# Scale length of a coaxial gate-all-around cell

## Statement

A semiconductor wire of radius $R$ and permittivity $\varepsilon_s$ is surrounded by an insulator of permittivity $\varepsilon_{ox}$, which fills $R<r<R_g$. A gate covers the surface $r=R_g$. Under the premises below, the slowest axial decay length of an electrostatic disturbance is $\lambda=1/k_1$, where $k_1$ is the smallest positive root of

$$
\varepsilon_s\,\frac{J_1(kR)}{J_0(kR)}=\varepsilon_{ox}\,\frac{J_1(kR)Y_0(kR_g)-Y_1(kR)J_0(kR_g)}{J_0(kR)Y_0(kR_g)-Y_0(kR)J_0(kR_g)} .
$$

For $\varepsilon_s=\varepsilon_{ox}$ this gives $\lambda=R_g/j_{0,1}$, where $j_{0,1}=$ 2.405 is the first positive zero of $J_0$. For $\varepsilon_s>\varepsilon_{ox}$ the length $\lambda$ is larger than $R_g/j_{0,1}$.

## Premises and conventions

- The coordinates are $r$ and $z$, with $z$ along the wire. Everything is symmetric about the axis.
- $\varepsilon_s$ and $\varepsilon_{ox}$ are positive constants. Relative permittivities may be used, since a common factor cancels.
- The gate is an equipotential along the whole segment considered.
- The charge density, including charge trapped in the insulator or at the interface, depends on $r$ alone. It does not respond to the disturbance, so the response of mobile carriers is left out.
- $J_n$ and $Y_n$ are Bessel functions of the first and second kind. A prime denotes a derivative with respect to $r$.
- $\lambda$ is the distance over which the slowest mode falls by the factor $e$.

## Proof

### 1. The disturbance obeys a source-free equation

Let $\Phi_0(r)$ be the potential of an infinitely long cell with the same charge and gate voltage. Write the actual potential as $\Phi=\Phi_0(r)+\varphi(r,z)$. Both $\Phi$ and $\Phi_0$ satisfy Poisson's equation with the same charge, so subtraction gives

$$
\frac{1}{r}\frac{\partial}{\partial r}\left(\varepsilon r\frac{\partial\varphi}{\partial r}\right)+\varepsilon\frac{\partial^2\varphi}{\partial z^2}=0,\qquad \varphi(R_g,z)=0 .
$$

Here $\varepsilon=\varepsilon_s$ in the wire and $\varepsilon=\varepsilon_{ox}$ in the insulator. The interface charge cancels too. Hence $\varphi$ and $\varepsilon\,\partial\varphi/\partial r$ are continuous at $R$, and $\varphi$ is finite on the axis.

### 2. Radial modes fix the axial decay

Consider the radial eigenvalue problem

$$
(\varepsilon r f')'+\mu\,\varepsilon r f=0,\qquad f(R_g)=0,
$$

with $f$ finite at $r=0$, and with $f$ and $\varepsilon f'$ continuous at $R$. Multiply by $f^*$ and integrate by parts. The boundary terms vanish at the axis and at the gate, and cancel at the interface. Therefore

$$
\mu=\frac{\int_0^{R_g}\varepsilon r|f'|^2dr}{\int_0^{R_g}\varepsilon r|f|^2dr}>0 .
$$

The value zero would need a constant $f$, which the gate condition forces to vanish. We may thus set $\mu=k^2$ with $k>0$.

This is the axisymmetric part of a self-adjoint elliptic Dirichlet problem on a bounded disk, with $\varepsilon$ bounded between positive constants. By the spectral theorem for such problems, the eigenvalues $k_1^2,k_2^2,\dots$ are discrete and tend to infinity, and the eigenfunctions $f_n$ form a complete set, orthogonal with weight $\varepsilon r$. Each eigenvalue is simple, because the solution that is finite on the axis is unique up to a factor. So $k_1<k_2<\cdots$.

Normalise the $f_n$ and define $c_n(z)=\int_0^{R_g}\varepsilon r f_n\varphi\,dr$. The equation for $\varphi$ and two integrations by parts give

$$
c_n''(z)=-\int_0^{R_g} f_n\frac{\partial}{\partial r}\left(\varepsilon r\frac{\partial\varphi}{\partial r}\right)dr
=-\int_0^{R_g}(\varepsilon r f_n')'\varphi\,dr=k_n^2c_n(z),
$$

where the primes on $c_n$ denote derivatives with respect to $z$. The boundary terms vanish because both $f_n$ and $\varphi$ are zero at the gate.

On a segment $z>0$ with bounded $\varphi$, the growing exponentials are excluded and $c_n(z)=c_n(0)e^{-k_nz}$. Parseval's relation then yields

$$
\int_0^{R_g}\varepsilon r\left|\varphi-c_1(0)f_1e^{-k_1z}\right|^2dr\le e^{-2k_2z}\int_0^{R_g}\varepsilon r|\varphi(r,0)|^2dr .
$$

Since $k_2>k_1$, the first mode dominates at large $z$ whenever $c_1(0)\ne0$. Its decay length is $1/k_1$. On a finite segment the same exponentials run inward from both ends.

### 3. Matching at the interface

Within each material the radial equation is Bessel's equation of order zero,

$$
f''+\frac{1}{r}f'+k^2f=0 .
$$

In the wire, $Y_0(kr)$ is excluded because it diverges on the axis. The solution is $A\,u(r)$ with $u(r)=J_0(kr)$. In the insulator, the solution that vanishes at the gate is $B\,g(r)$ with

$$
g(r)=J_0(kr)Y_0(kR_g)-Y_0(kr)J_0(kR_g).
$$

It is not identically zero. Indeed, the Wronskian relation

$$
J_1(x)Y_0(x)-J_0(x)Y_1(x)=\frac{2}{\pi x}
$$

gives $g'(R_g)=-2/(\pi R_g)$.

Now abbreviate

$$
D=g(R),\qquad N=J_1(kR)Y_0(kR_g)-Y_1(kR)J_0(kR_g).
$$

Because $J_0'(x)=-J_1(x)$ and $Y_0'(x)=-Y_1(x)$, with the prime here denoting $d/dx$, we have $u'(R)=-kJ_1(kR)$ and $g'(R)=-kN$. Continuity of potential and of normal displacement reads

$$
A\,J_0(kR)=B\,D,\qquad \varepsilon_sA\,J_1(kR)=\varepsilon_{ox}B\,N .
$$

A solution with $A$ and $B$ not both zero exists exactly when the determinant vanishes:

$$
\varepsilon_sJ_1(kR)\,D-\varepsilon_{ox}J_0(kR)\,N=0 .
$$

If $J_0(kR)$ and $D$ are nonzero, division by their product gives the stated equation. It remains to show that this division does not lose the lowest eigenvalue.

### 4. The lowest eigenvalue is the smallest root

With $\mu=k^2$, define

$$
M(\mu)=\varepsilon_s\frac{R\,u'(R)}{u(R)}-\varepsilon_{ox}\frac{R\,g'(R)}{g(R)} .
$$

The stated equation is $M=0$. Let $k_p$ be the smallest positive $k$ at which $u(R)$ or $g(R)$ vanishes. It exists, since $u(R)$ vanishes at $k=j_{0,1}/R$.

**Start.** As $k\to0$, $u'(R)/u(R)\to0$. The small-argument form of $Y_0$ gives $g(r)\to(2/\pi)\ln(R_g/r)$. Thus

$$
M\to\frac{\varepsilon_{ox}}{\ln(R_g/R)}>0 .
$$

**Slope.** Differentiate $(ru')'+\mu ru=0$ with respect to $\mu$, and write $u_\mu=\partial u/\partial\mu$. Then $(ru_\mu')'+\mu ru_\mu+ru=0$. Multiply this by $u$, subtract $u_\mu$ times the original equation, and integrate from $0$ to $R$:

$$
R\,(u\,u_\mu'-u_\mu u')\big|_R=-\int_0^Rru^2dr .
$$

Division by $u(R)^2$ gives

$$
\frac{\partial}{\partial\mu}\frac{Ru'(R)}{u(R)}=-\frac{1}{u(R)^2}\int_0^Rru^2dr<0 .
$$

The same steps for $g$ between $R$ and $R_g$, where $g(R_g)=0$ for every $\mu$, give

$$
\frac{\partial}{\partial\mu}\frac{Rg'(R)}{g(R)}=\frac{1}{g(R)^2}\int_R^{R_g}rg^2dr>0 .
$$

Hence $M$ decreases strictly for $0<k<k_p$.

**End.** A nontrivial solution and its derivative cannot vanish at the same point. As $k\to k_p$, at least one of the two logarithmic derivatives therefore diverges. By the signs of their slopes, $Ru'/u$ can diverge only to $-\infty$ and $Rg'/g$ only to $+\infty$. In either case $M\to-\infty$.

So $M$ has exactly one zero in $0<k<k_p$. Neither denominator vanishes there, and every other eigenvalue has $k\ge k_p$. This zero is $k_1$, the smallest positive root of the stated equation.

### 5. Equal and unequal permittivities

For $\varepsilon_s=\varepsilon_{ox}$, the determinant condition contains the combination

$$
J_1(kR)D-J_0(kR)N=J_0(kR_g)\left[J_0(kR)Y_1(kR)-J_1(kR)Y_0(kR)\right]=-\frac{2}{\pi kR}J_0(kR_g).
$$

It vanishes when $J_0(kR_g)=0$. The smallest root is $k_1=j_{0,1}/R_g$, hence $\lambda=R_g/j_{0,1}$, independent of $R$.

Now raise $\varepsilon_s$ with $\varepsilon_{ox}$, $R$ and $R_g$ fixed. For $0<k<k_p$ we have $kR<j_{0,1}$, so $u>0$ throughout $0\le r\le R$. Integration of the radial equation gives

$$
R\,u'(R)=-k^2\int_0^Rru\,dr<0 .
$$

A larger $\varepsilon_s$ therefore lowers $M$ at every such $k$. At the old root $M$ becomes negative, and since $M$ decreases with $k$, the new root lies at smaller $k$. Thus $\varepsilon_s>\varepsilon_{ox}$ implies $\lambda>R_g/j_{0,1}$. $\blacksquare$

## Numerical illustration

Take a silicon nanowire of radius $R=$ 3 nm in a charge-trap cell whose thick oxide–nitride–oxide stack is represented by a single SiO₂ layer of thickness 12 nm. The gate radius is then $R_g=$ 15 nm.

The wire is assigned the bulk static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute, 300 K). The layer has an assumed relative permittivity of 3.9. The results below are those of this model.

With $y=kR_g$ and $R/R_g=$ 0.200, the condition to solve is

$$
\varepsilon_s\frac{J_1(yR/R_g)}{J_0(yR/R_g)}=\varepsilon_{ox}\frac{J_1(yR/R_g)Y_0(y)-Y_1(yR/R_g)J_0(y)}{J_0(yR/R_g)Y_0(y)-Y_0(yR/R_g)J_0(y)} .
$$

Step 5 places the lowest root below $j_{0,1}$. The solution is $y_1=$ 2.110, at which the left side is 2.526 and the right side is 2.526. Therefore

- $k_1=y_1/R_g=$ 0.141 nm⁻¹;
- $\lambda=R_g/y_1=$ 7.11 nm;
- the equal-permittivity value for the same gate radius is $R_g/j_{0,1}=$ 6.24 nm.

The permittivity contrast lengthens the decay by the factor 1.14. Over an axial distance of 30 nm from the end of a long gated segment, the slowest mode falls to the fraction $e^{-z/\lambda}=$ 0.0147 of its initial amplitude.

The decay length grows with the wire radius, and its excess over the equal-permittivity value $R_g/j_{0,1}$ widens as the wire gets thicker. Both lengths are plotted against $R$ for a fixed layer thickness of 12 nm, so that $R_g$ grows along with $R$; the silicon curve has $\varepsilon_s=$ 11.7 and $\varepsilon_{ox}=$ 3.9.

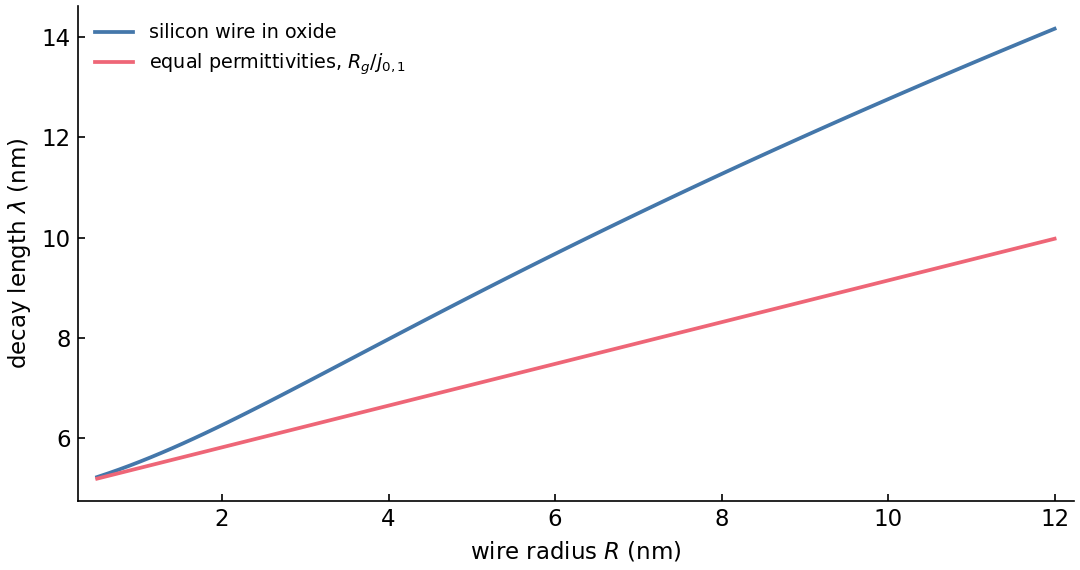

